# Remark on the energy error inferred from panel (b)

The dispersion energy of the water dimer is computed here as a second-order sum over pairs of transitions, one on each molecule. Each pair has a denominator $x$, the sum of its two transition energies, and $1/x=\int_0^\infty e^{-xt}\,dt$ is evaluated on a grid of nodes $t$. The figure compares three ways of treating the nodes below a cutoff $t_0$. I question the conclusion that dropping them would change the energy by the relative error read at the dashed line in panel (b).

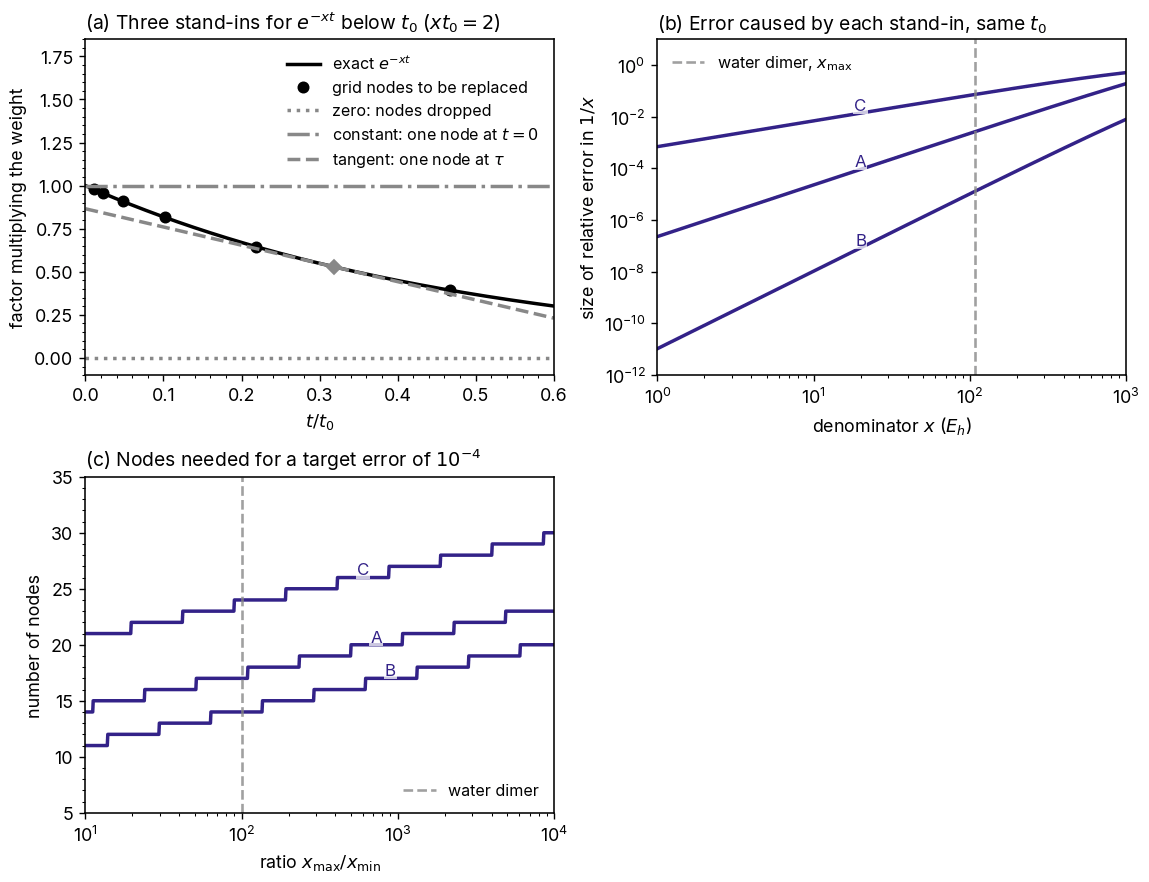

That line marks the largest denominator, $x_{\max}$. The reading there limits the energy error, but the error itself is an average over all denominators, each weighted by its share of the energy. The figure doesn't show these shares.

How much information is missing depends on the slope of the curve. In panel (a), the dotted line misses the whole value of the exponential. The dash-dotted line has the right value at $t=0$ but misses the slope. The dashed line touches the curve at the diamond, and its node is placed so that the first-order errors cancel in the sum. The factor $x$ that converts an error in $1/x$ into a relative error adds one power, so for $xt_0\ll1$ the three errors grow as $x$, $x^2$ and $x^3$. Counting the decades each curve climbs between $x=1$ and $10\,E_h$ in panel (b) identifies the letters.

For dropped nodes, the linear law makes one extra number sufficient: the energy-weighted mean denominator, which is $3.04\,E_h$ for this dimer in the aug-cc-pVDZ basis. The appropriate curve starts near $7\times10^{-4}$ at $x=1\,E_h$, so the energy error is about

$$3.04\times7\times10^{-4}\approx2\times10^{-3},$$

some 35 times smaller than the reading at the dashed line.

The mean isn't enough for the other two curves. Consider two invented dimers treated with the same grid:

- **Dimer 1:** all the energy comes from $x=3\,E_h$.
- **Dimer 2:** 99% comes from $x=2\,E_h$ and 1% from $x=102\,E_h$.

Both have a mean of $3\,E_h$, so dropping the nodes costs them nearly the same relative error. With the tangent node, the mean of $x^3$ matters:

$$\frac{0.99\times2^3+0.01\times102^3}{3^3}\approx390.$$

The second dimer's error is therefore several hundred times larger, although only 1% of its energy distinguishes it so strongly. Repeating the sum with squares gives a factor of 12 for the constant stand-in.

I ask the authors to report the energy-weighted means of $x$, $x^2$ and $x^3$, or preferably the full distribution of energy over $x$. Without these, panel (b) supports a worst-case bound on the error from the replaced nodes, and the text should call it that.